# Weak field, slow carriers

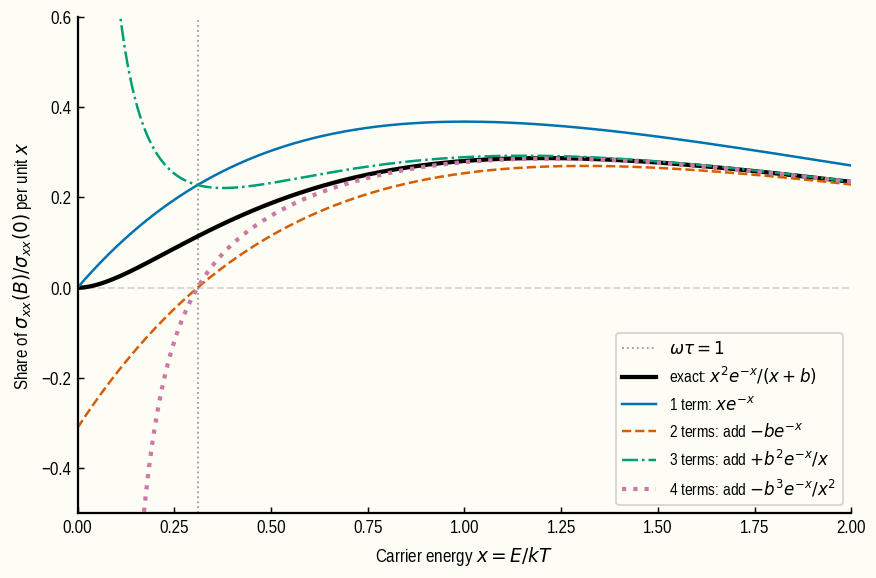

The model is a classical Boltzmann calculation for electrons in silicon at 77 K and 200 mT, scattered elastically by acoustic phonons alone. Here $\omega$ is the cyclotron frequency, $\tau$ the relaxation time, and $(\omega\tau)^2=b/x$ with $b=0.31\propto B^2$.

1. **Start with blue and black.** Blue is each energy's share of the conductivity without a field; black is the share that survives in the field. Compare their heights at the dotted line, then at the right edge. The surviving fraction is $1/(1+b/x)$, so slow carriers, which have the longest relaxation times, lose most.

2. **Follow the coloured curves at $x=1$.** They close in on black from alternate sides. Each added term is the previous one times $-b/x$, so here the relative error shrinks about threefold per term: 31%, 10%, 3%, 1%.

3. **Move left to the dotted line.** The four approximations now meet in two pairs, with black midway between them. At $\omega\tau=1$ successive terms are equal in size and opposite in sign, so the sum only switches between two values.

4. **Go further left.** Orange becomes negative, an impossible share, but stays finite. Teal and pink run away in opposite directions. Below $x=b$, each new term is larger than the one before.

5. **Now think of areas.** The area under black is $\sigma_{xx}(B)/\sigma_{xx}(0)=0.81$. Orange encloses a net area, out to infinite energy, of $1-b=0.69$: poor at this field, but finite. Teal's extra piece, $b^2e^{-x}/x$, has infinite area.

6. **Let the field weaken.** The dotted line slides left as $B^2$ but never reaches zero, so some carriers always lie beyond it. The exact curve cuts off the $1/x$ growth near $x=b$, which turns the infinite area into roughly $b^2\ln(1/b)$ for small $b$. The first correction to the conductivity is therefore an ordinary $B^2$ term, while the next is $B^4$ times a logarithm. A field can be weak for the total current without being weak for every carrier.